I model hexagonal boron nitride as a thick stack of flat, rigid layers with equal spacing d. Two layers attract as 1/distance⁴, so a pair n spacings apart has energy −g/n⁴ per area, with an assumed g = 0.3 J/m². Costs are positive, counted per area of the cut, with the separated parts infinitely far apart and the spacing inside each part unchanged. I write ζ(p) = Σ 1/nᵖ, summed from n = 1 to ∞.

Starting point

Binding energy per layer, B: a bulk layer has two partners at each n, and each pair energy is shared between two layers. Hence B = g ζ(4).

Exfoliation energy, X: the top layer has one partner at each n, with nothing shared. Hence X = g ζ(4) = B = 0.325 J/m².

Cleavage energy, C: a cut through the bulk separates n different pairs of spacing n. Hence C = g Σ n/n⁴ = g ζ(3) = 0.361 J/m².

The ratio is C/X = ζ(3)/ζ(4) = 1.11.

Question

How do these costs respond if I change one condition at a time:
(a) the spacing is stretched by 2% and held there;
(b) the attraction falls as 1/distance⁵, with g kept the same;
(c) I lift a two-layer flake instead of one layer?

(a) Stretched spacing

Reasoning: every distance grows by the same factor 1 + s, so every pair energy shrinks by (1 + s)⁻⁴. X, B and C all fall by the same fraction, and C/X stays put. The slope of (1 + s)⁻⁴ at s = 0 is −4 and the curve is convex, so I expect a drop of less than 4s = 8.0%.

Calculation: 1 − (1 + s)⁻⁴ gives a drop of 7.62%. X becomes 0.300 J/m² and C becomes 0.333 J/m².

(b) Steeper attraction

Reasoning: nearest neighbours keep their energy. Each pair with n ≥ 2 gains a factor 1/n, so it loses at least half its energy, but not all of it. X must therefore fall by between 3.80% and 7.61%, and C by between 8.40% and 16.8%. The ratio C/X is the mean of n with weights proportional to 1/n⁴. The extra 1/n moves weight towards small n, so the ratio falls too.

Calculation: X = B = g ζ(5), a drop of 4.19%. C = g ζ(4), a drop of 9.96%. The new ratio is ζ(4)/ζ(5) = 1.04.

(c) Two-layer flake

Reasoning: the flake's lower layer has partners in the crystal at n = 1, 2, 3, …, which costs X. Its upper layer has them at n = 2, 3, …, which adds a positive amount. The first added term is g/16, and the rest is less than g∫₂^∞ dx/x⁴ = g/24. The cost rises by between g/16 and 5g/48. The bond between the two flake layers stays intact and costs nothing.

Calculation: the cost is g[2ζ(4) − 1] = 0.349 J/m², a rise of 0.0247 J/m² or 7.61%. This lies between X and C. Each further layer in the flake adds another positive tail, and for a thick flake the total cost approaches g ζ(3), the cleavage energy.

The cost of lifting a flake is compared with the cleavage energy C for one to six layers, with the original spacing, the 1/distance⁴ attraction and g = 0.3 J/m². The second layer closes more than half of the gap between X and C, and each further layer adds less than the one before. Only the points are flakes; the line between them guides the eye.

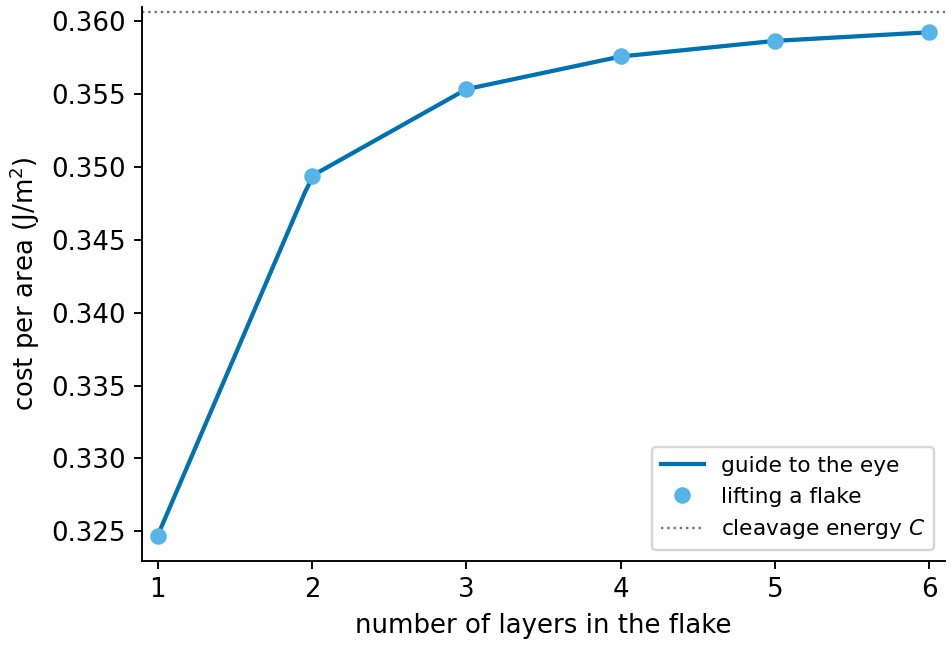

